Damping regimes of capillary self-alignment

A liquid film between a die and a receptor pad of equal outline acts on a misaligned die as a lateral spring and as a viscous damper. Both the spring constant and the drag coefficient vary as the inverse of the film thickness. From this common factor follow a critical thickness that separates creeping from oscillating dies, and a centring time that becomes independent of thickness when the film is thin.

1. Premises and notation

The die is a rigid square plate of side L, thickness t and density ρ. It lies on a film of thickness h, viscosity μ, density ρ_f and surface tension γ. The receptor occupies the plane z = 0, and the underside of the die occupies z = h. The following premises hold throughout.

(a) The receptor pad is a square of side L. The contact lines stay pinned at the edges of the pad and of the underside of the die.

(b) The die moves parallel to one of its edges, without rotation. Its displacement from the centred position is x(t'), where t' denotes time. The gap stays at h, held by a vertical guide that exerts no horizontal force.

(c) The film is thin, h ≪ L. The four free faces of the liquid are taken as flat, and the regions within a distance of order h from edges and corners are left out of the area and of the drag.

(d) The displacement is small, |x| ≪ h.

(e) The surrounding gas exerts no shear stress, and the liquid is Newtonian and incompressible with no slip at either solid.

(f) The shear flow follows the velocity of the die without delay. Section 3 turns this premise into a condition on h.

A horizontal displacement at fixed gap shears the liquid block and leaves its volume L²h unchanged, so flat faces are compatible with conservation of volume.

2. Lateral stiffness

Because the contact lines are pinned, the wetted solid areas do not change with x. The part of the surface energy that can change is γA, where A is the area of the four free faces.

The two faces parallel to the motion become parallelograms of base L and height h. Each keeps the area Lh. The two faces perpendicular to the motion become tilted rectangles. One side of each is L, and the other joins a point at height 0 to a point at height h that is shifted by x, so its length is √(h² + x²). Hence

E(x) = γ[2Lh + 2L√(h² + x²)].

The horizontal force on the die is

F(x) = −dE/dx = −2γL x/√(h² + x²).

For |x| ≪ h the root is h to leading order, which gives

F = −kx, with k = 2γL/h.

The factor 2 counts the two tilted faces.

3. Viscous drag

Away from the edges the liquid velocity is horizontal and depends on z and time alone. The convective term of the momentum equation then vanishes. With no horizontal pressure gradient, what remains is

ρ_f ∂u/∂t' = μ ∂²u/∂z², with u(0) = 0 and u(h) = V.

Let the die velocity V vary as exp(st'), where s may be complex. With q² = ρ_f s/μ, the solution that meets both boundary conditions is

u(z) = V sinh(qz)/sinh(qh).

The shear stress that opposes the die is μ ∂u/∂z at z = h:

σ = μVq coth(qh).

Expansion in powers of qh gives

σ = (μV/h)[1 + (qh)²/3 + …].

The size of the correction is set by

ε = |q²|h² = |s|ρ_f h²/μ.

Premise (f) therefore means ε ≪ 1 for each rate s that occurs in the motion. The leading relative correction to the stress then has magnitude ε/3. Without it the profile is the Couette profile u = Vz/h, and the drag force on the area L² is

F_drag = −cV, with c = μL²/h.

4. Equation of motion and critical thickness

The mass of the die is m = ρtL². Newton's second law reads

m d²x/dt'² + c dx/dt' + kx = 0.

Inserting m, c and k and dividing by L² gives

ρt d²x/dt'² + (μ/h) dx/dt' + [2γ/(Lh)] x = 0.

A trial solution exp(st') leads to the characteristic equation ms² + cs + k = 0. Its roots are

s = [−c ± √(c² − 4mk)]/(2m).

The die oscillates if the roots are complex, that is, if c² < 4mk. Written out, this is

μ²L⁴/h² < 8ρtγL³/h.

Both sides are positive. Multiplication by h²/(8ρtγL³) gives

h > h_c, with h_c = μ²L/(8ρtγ).

The same algebra shows that 4mk/c² = h/h_c. With c/(2m) = μ/(2ρth), the roots become

s = −[μ/(2ρth)] [1 ∓ √(1 − h/h_c)].

The film thickness thus enters the type of motion through the ratio h/h_c. It is convenient to define the time

τ = c/k = (μL²/h) · h/(2γL) = μL/(2γ),

in which h has cancelled.

5. The three regimes

Oscillating die, h > h_c. The square root is imaginary. The displacement is a sinusoid of angular frequency Ω under an envelope exp(−t'/T), with

T = 2m/c = 2ρth/μ = τh/(2h_c),

Ω = (1/T)√(h/h_c − 1).

The envelope time grows in proportion to h, because a thicker film exerts less drag on the same mass.

Critically damped die, h = h_c. The two roots coincide at s = −1/T with T = τ/2. The displacement is (A + Bt') exp(−2t'/τ), with constants A and B fixed by the initial conditions.

Overdamped die, h < h_c. Both roots are real and negative. Since their product is k/m, the reciprocal of one root's magnitude equals m/k times the magnitude of the other. This gives a slow and a fast decay time:

T_s = (τ/2)[1 + √(1 − h/h_c)],

T_f = (τ/2)[1 − √(1 − h/h_c)].

A die released from rest at x₀ has the displacement

x(t') = x₀[T_s exp(−t'/T_s) − T_f exp(−t'/T_f)]/(T_s − T_f).

At t' = 0 the bracket equals T_s − T_f, so x = x₀. The derivative of the bracket is −exp(−t'/T_s) + exp(−t'/T_f), which vanishes at t' = 0, as release from rest requires.

6. Strong overdamping

For h ≪ h_c the square root is 1 − h/(2h_c) to first order. Therefore

T_s = τ[1 − h/(4h_c) + …],

T_f = τh/(4h_c) + ….

The fast term has a vanishing amplitude relative to the slow one as h/h_c → 0, and it dies out in a vanishing fraction of τ. The motion reduces to

x(t') = x₀ exp(−t'/τ), with τ = μL/(2γ).

The same result follows when the inertial term is dropped from the equation of motion, which leaves c dx/dt' = −kx. A thinner film raises the drag and the stiffness by the same factor, and the rate k/c stays fixed. Neither the density nor the thickness of the die enters τ.

The formulas of Section 5 also locate the fastest centring. The slowest decay time falls from τ to τ/2 as h rises from zero to h_c, and it grows as τh/(2h_c) beyond. Its minimum, τ/2, lies at h = h_c.

The decay times in units of τ are plotted against h/h_c; in these units no other parameter enters. The slow and the fast branch meet at h = h_c and continue as the single envelope time T, which rises linearly with h. The upper branch has its minimum at the meeting point.

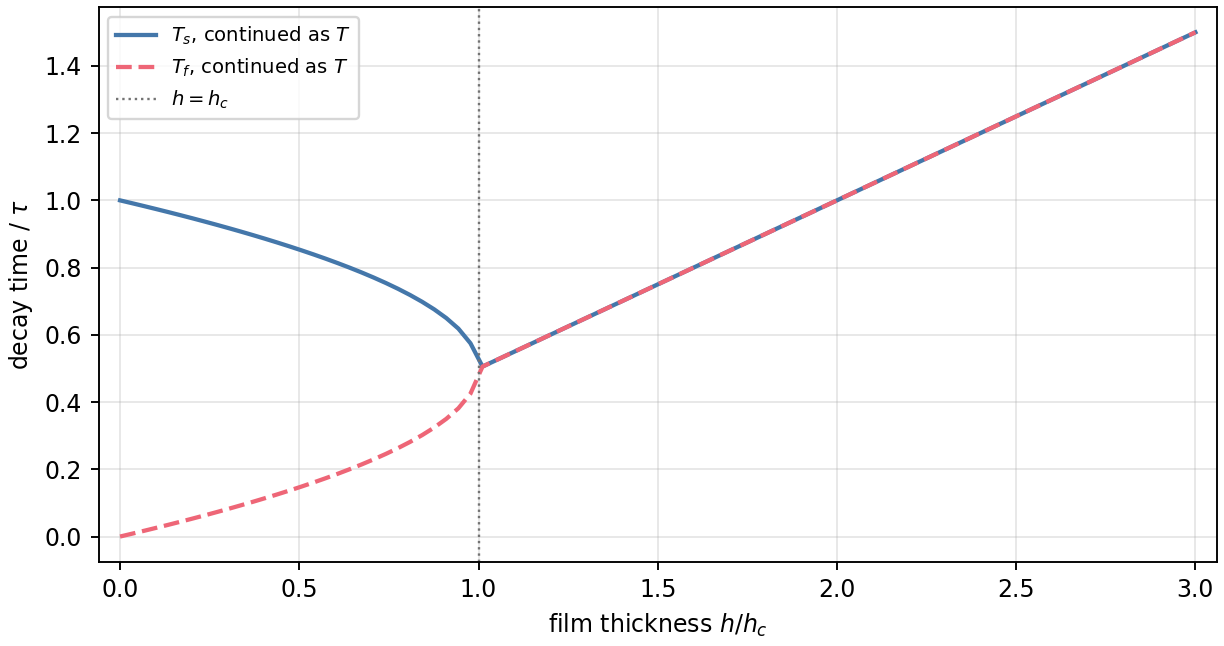

7. Condition for Couette drag

The rates found above can now be inserted in ε. In the overdamped regime the bracket in the roots is at most 2, so |s| ≤ μ/(ρth) and

ε ≤ ρ_f h/(ρt).

At the critical thickness |s| = μ/(2ρth_c), which gives ε = ρ_f h_c/(2ρt). The threshold is therefore consistent with Couette drag if the film at h_c has much less mass per area than the die.

In the oscillating regime the two roots are complex conjugates with product k/m, so |s| = √(k/m) = √[2γ/(ρtLh)]. Then

ε = (ρ_f h²/μ)√[2γ/(ρtLh)],

which grows as h^(3/2). The expressions for T and Ω are restricted to thicknesses at which this number remains small.

8. Numerical illustration: a silicon die on a water film

Consider a square silicon die with L = 10 mm and t = 0.05 mm. The model assumes a die density of 2300 kg/m³. For the water film it assumes a viscosity of 0.001 Pa s, a surface tension of 0.07 N/m and a density of 1000 kg/m³. The numbers below are results of this model.

The critical thickness is

h_c = μ²L/(8ρtγ) = 155 nm,

and the thin-film centring time is

τ = μL/(2γ) = 0.0714 ms.

At the threshold ε = 6.75 × 10⁻⁴.

Take first a film of h = 10 nm. It is thinner than h_c, so the die creeps to the centre without oscillating. The two decay times are T_s = 0.0703 ms and T_f = 0.00117 ms. The slow time is 0.984 of τ. The bound on ε is 8.70 × 10⁻⁵. Premise (d) restricts this motion to displacements much smaller than 10 nm.

Take next a film of h = 1000 nm. It is thicker than h_c, so the die oscillates. The envelope time is T = 0.230 ms, and the period is 2π/Ω = 0.620 ms. Here ε = 0.0110, and the leading relative correction to the Couette stress has magnitude ε/3 = 0.00368. The displacement must now be much smaller than 1000 nm.

All three values of ε lie below 1/50, so the Couette premise is consistent with the motions computed from it. In this model the 10 nm film centres the die with a time constant close to μL/(2γ), while the 1000 nm film lets it overshoot and needs a longer time for its envelope to decay.